# Residual oxide and cycle memory in Si₃N₄ etching by self-inhibiting oxidation

## Premises and conventions

I consider a planar, laterally uniform model film of Si₃N₄. Each cycle has two steps: an oxygen plasma converts the top of the nitride into oxide, and a removal step then takes oxide away. I want the oxide thickness left after many cycles, and the way in which an earlier thickness is forgotten.

I write $x$ for the oxide thickness during oxidation and $y_n\ge 0$ for the thickness left at the end of cycle $n$. The starting thickness is $y_0$. The clock $\tau$ restarts at zero in each oxidation step, which lasts for a time $t>0$. All logarithms are natural. My premises are these.

1. During oxidation the thickness obeys
$$\frac{dx}{d\tau}=k\,e^{-x/L},\qquad k>0,\; L>0, \tag{1}$$
with the same $k$ and $L$ in every cycle. The law holds down to $x=0$, so $k$ is the growth rate on bare nitride. The rate depends on the present thickness and on no other record of the past.
2. Removal takes an oxide thickness $r>0$ if that much is present. Otherwise it takes all the oxide and stops at the nitride.
3. No oxide grows outside the oxidation step, and no nitride is lost except by conversion into oxide.
4. Growing unit thickness of oxide consumes a thickness $\beta$ of nitride, with $\beta$ constant.

## One oxidation step

A step begins with $x(0)=y$. I multiply (1) by $e^{x/L}$, which is positive, and recognise a total derivative:
$$e^{x/L}\frac{dx}{d\tau}=\frac{d}{d\tau}\left(L\,e^{x/L}\right)=k .$$
Integrating from $0$ to $\tau$ gives
$$L\left(e^{x(\tau)/L}-e^{y/L}\right)=k\tau ,$$
and solving for the thickness gives
$$x(\tau)=L\ln\!\left(e^{y/L}+\frac{k\tau}{L}\right). \tag{2}$$
The argument of the logarithm is at least 1 because $y\ge0$, so the solution is real and non-negative.

I define the dimensionless dose
$$a=\frac{kt}{L}.$$
The oxide grown in a full step is then
$$g(y)=x(t)-y=L\ln\!\left(1+a\,e^{-y/L}\right). \tag{3}$$
This decreases as $y$ increases. A surface that starts with more oxide therefore grows less in the same time, and this is the mechanism that pulls different histories together.

## The map from one cycle to the next

Removal subtracts $r$ from $x(t)$ but cannot make the thickness negative. Hence
$$y_{n+1}=\max\!\left[0,\;L\ln\!\left(e^{y_n/L}+a\right)-r\right]. \tag{4}$$
The logarithm disappears if I use the variables
$$u_n=e^{y_n/L},\qquad q=e^{-r/L}.$$
Here $u_n\ge1$ and $0<q<1$. The exponential function is increasing, so it can be taken inside the maximum, and (4) becomes
$$u_{n+1}=\max\!\left[1,\;q\,(u_n+a)\right]. \tag{5}$$
Apart from the maximum, the cycle is a linear map in $u$. Oxidation adds $a$, and removal multiplies by $q$.

## The stationary residual

I first look for a stationary value $u^*$ at which the maximum in (5) does not act:
$$u^*=q\,(u^*+a)\quad\Longrightarrow\quad u^*(1-q)=qa .$$
Since $q<1$, I can divide by $1-q$:
$$u^*=\frac{qa}{1-q}=\frac{a}{e^{r/L}-1}.$$
Taking the logarithm and restoring $a=kt/L$ gives
$$\boxed{\,y^*=L\ln\!\left[\frac{kt/L}{e^{r/L}-1}\right]\,} \tag{6}$$
as the residual oxide when the right-hand side is positive.

The condition $y^*>0$ means $u^*>1$, or $a>e^{r/L}-1$. It can be rearranged as
$$L\ln(1+a)>r. \tag{7}$$
By (3) with $y=0$, the left-hand side is the oxide grown on bare nitride in one step. A residual therefore persists when one step on a bare surface grows more oxide than one removal step can take.

I still have to check that the maximum stays inactive. Condition (7) is equivalent to $q(1+a)>1$. For every allowed $u_n\ge1$ this gives
$$q(u_n+a)\ge q(1+a)>1 .$$
The second entry in (5) is then the larger one in every cycle, whatever the starting thickness. The linear map holds throughout, and (6) is its single stationary point.

## When the surface is cleared

Now suppose that $a\le e^{r/L}-1$, so that $u^*\le1$. Then $q(1+a)\le1$, and a surface that starts a cycle bare also ends it bare.

If the initial surface carries oxide, the linear map applies until the maximum acts. It drives $u_n$ towards $u^*$, as equation (9) below shows. There are two cases.

- For $u^*<1$, the linear value falls below 1 after a finite number of cycles. The maximum then sets $u=1$, and the surface stays bare at the end of each later cycle.
- For $u^*=1$, an initially oxidised surface approaches zero residual asymptotically.

The long-run residual for any dose is thus $\max(0,y^*)$, with $y^*$ from (6). The oxidation time that separates the two regimes is
$$t_c=\frac{L}{k}\left(e^{r/L}-1\right). \tag{8}$$
For $t>t_c$ I can also write $y^*=L\ln(t/t_c)$. Multiplying the oxidation time by a factor $f\ge1$ therefore raises the residual by $L\ln f$.

## How an earlier thickness is forgotten

From here on I take $t>t_c$, so the linear map applies in every cycle. Subtracting $u^*=q(u^*+a)$ from $u_{n+1}=q(u_n+a)$ removes the dose:
$$u_{n+1}-u^*=q\,(u_n-u^*).$$
Repeated use gives
$$u_n-u^*=(u_0-u^*)\,e^{-nr/L}. \tag{9}$$
The deviation of $e^{y/L}$ thus shrinks by the factor $e^{-r/L}$ in each cycle, for a deviation of any size.

For the thickness itself I define $d_n=y_n-y^*$. Then $u_n/u^*=e^{d_n/L}$, and dividing (9) by $u^*$ gives
$$d_n=L\ln\!\left[1+\left(e^{d_0/L}-1\right)e^{-nr/L}\right]. \tag{10}$$
The thickness deviation follows a geometric law in the limit of small deviations. To see this, I set $w=e^{d_n/L}-1$, so that
$$\frac{d_{n+1}}{d_n}=\frac{\ln(1+qw)}{\ln(1+w)}\;\longrightarrow\;q=e^{-r/L}\qquad(w\to0), \tag{11}$$
because $\ln(1+z)/z\to1$ as $z\to0$.

For finite deviations the sign matters. The logarithm is strictly concave and $\ln1=0$, so for $w>-1$ and $w\ne0$
$$\ln(1+qw)>q\ln(1+w).$$
If $w>0$, I divide by a positive number and find $d_{n+1}/d_n>q$. If $w<0$, I divide by a negative number and find $d_{n+1}/d_n<q$. An excess of oxide is forgotten more slowly than the limiting factor suggests, and a deficit more quickly.

### The same factor from the growth rates

A second route explains why $k$ and $t$ do not appear in $q$. For a growth law $dx/d\tau=f(x)$ with continuous $f>0$, separation of variables gives
$$\int_y^{x}\frac{ds}{f(s)}=t .$$
I differentiate with respect to $y$ at fixed $t$:
$$\frac{1}{f(x)}\frac{\partial x}{\partial y}-\frac{1}{f(y)}=0
\quad\Longrightarrow\quad
\frac{\partial x}{\partial y}=\frac{f(x)}{f(y)}.$$
A small thickness difference is therefore multiplied by the ratio of the final to the initial growth rate. Removing the same $r$ from both surfaces leaves their difference unchanged. In the stationary cycle, oxidation runs from $y^*$ to $y^*+r$, so (1) gives
$$\frac{f(y^*+r)}{f(y^*)}=\frac{e^{-(y^*+r)/L}}{e^{-y^*/L}}=e^{-r/L}.$$
A longer oxidation moves the whole cycle to thicker oxide, but it leaves this ratio unchanged. The memory is set by $r/L$.

### Cycles needed to reach a tolerance

Let $\delta>0$ be the tolerated thickness deviation, with $|d_0|>\delta$. For an initial excess, $d_0>0$, equation (10) gives $d_n\le\delta$ when
$$n\ge\frac{L}{r}\ln\frac{e^{d_0/L}-1}{e^{\delta/L}-1}. \tag{12}$$
For an initial deficit, $d_0<0$, the requirement $d_n\ge-\delta$ gives
$$n\ge\frac{L}{r}\ln\frac{1-e^{d_0/L}}{1-e^{-\delta/L}}. \tag{13}$$
In both cases I take the smallest whole number that satisfies the inequality.

## What this means for the nitride

The oxide balance of one cycle is $y_{n+1}=y_n+g(y_n)-r$, so the growth is $g(y_n)=r+y_{n+1}-y_n$. When I add the growth of $n$ cycles, the intermediate thicknesses cancel. Premise 4 then gives the total nitride thickness consumed:
$$N_n=\beta\sum_{j=0}^{n-1}g(y_j)=\beta\left(nr+y_n-y_0\right). \tag{14}$$
In the stationary cycle the nitride loss is $\beta r$. It is independent of the oxidation time as long as $t>t_c$.

For $t\le t_c$ and a bare starting surface, each cycle removes all the oxide it grows, and the loss is $\beta L\ln(1+kt/L)$. The two regimes combine into a stationary loss per cycle of
$$\beta\,\min\!\left[r,\;L\ln\!\left(1+\frac{kt}{L}\right)\right]. \tag{15}$$
Oxidation sets the loss below $t_c$, and removal sets it above $t_c$.

### A single dose error

Suppose the cycle is stationary and one oxidation lasts for $t(1+\varepsilon)$ with $\varepsilon>0$. At the end of that cycle
$$u=q\left[u^*+a(1+\varepsilon)\right]=u^*+qa\varepsilon=u^*\left[1+(1-q)\varepsilon\right],$$
where I used $qa=(1-q)u^*$. After $m$ further cycles at the normal dose, the thickness error is
$$\Delta y_m=L\ln\!\left[1+(1-q)\,\varepsilon\,q^m\right]. \tag{16}$$
Both the disturbed and the undisturbed run remove $r$ per cycle, so by the oxide balance the extra nitride consumed is $\beta\Delta y_m$. It tends to zero as $m$ grows. The long step consumes extra nitride, and the following cycles compensate by growing less oxide.

If the longer time is kept in every cycle, (6) gives a lasting residual shift of $L\ln(1+\varepsilon)$, while the stationary nitride loss remains $\beta r$.

## Numerical illustration: Si₃N₄ in an oxygen plasma

For a model Si₃N₄ film I use an assumed initial oxidation rate $k=$ 0.5 nm/s, an assumed inhibition length $L=$ 0.8 nm and an assumed nitride-to-oxide thickness ratio $\beta=$ 0.55. The recipe has an oxidation time $t=$ 20 s and an oxide removal $r=$ 0.5 nm per cycle. The results below belong to this model.

The dose is $a=$ 12.5, while $e^{r/L}-1=$ 0.868. The separating time from (8) is $t_c=$ 1.39 s. Since $t>t_c$, a residual persists, and (6) gives
$$y^*= 2.13\ \text{nm}.$$
In the stationary cycle, the oxide grows from this thickness to 2.63 nm and is then cut back by $r$. The nitride loss is 0.275 nm per cycle.

How do the long-run residual oxide and the stationary nitride loss per cycle depend on the oxidation time? The plot shows both against $t$ on a logarithmic axis, with $k=$ 0.5 nm/s, $L=$ 0.8 nm, $\beta=$ 0.55 and $r=$ 0.5 nm held fixed. Up to $t_c$ the residual is zero and the loss rises with $t$; beyond $t_c$ the loss stays constant and the residual climbs along a straight line.

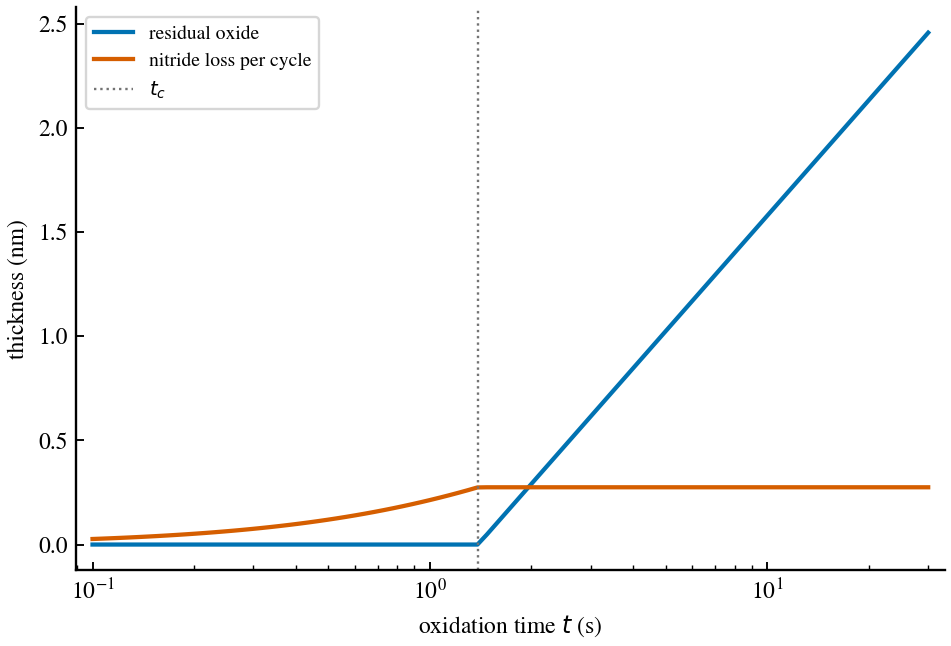

The limiting memory factor is $q=$ 0.535. I follow two films with the map (4): one starts bare, and the other starts with 3.5 nm of oxide.

| Cycles completed | Residual, bare start (nm) | Residual, oxidised start (nm) |
|---|---|---|
| 0 | 0 | 3.500 |
| 1 | 1.582 | 3.117 |
| 2 | 1.886 | 2.798 |
| 3 | 2.010 | 2.555 |
| 5 | 2.100 | 2.278 |
| 7 | 2.124 | 2.178 |

In the first cycle, the deviation shrinks by a factor of 0.258 for the bare start and 0.720 for the oxidised start. These lie below and above $q$, as the concavity argument requires. In the seventh cycle the factors are 0.533 and 0.548, both closer to $q$.

For a tolerance $\delta=$ 0.05 nm, (13) requires 5 cycles from the bare surface, and (12) requires 7 cycles from the oxidised one. After seven cycles, (14) gives a nitride loss of 3.09 nm for the bare start and 1.20 nm for the oxidised start.

Finally, I take a single oxidation that is too long by the fraction $\varepsilon=$ 0.2. It raises the residual by 0.0711 nm at the end of that cycle. Keeping the longer time in every cycle raises the stationary residual by 0.146 nm and leaves the nitride loss per cycle at 0.275 nm.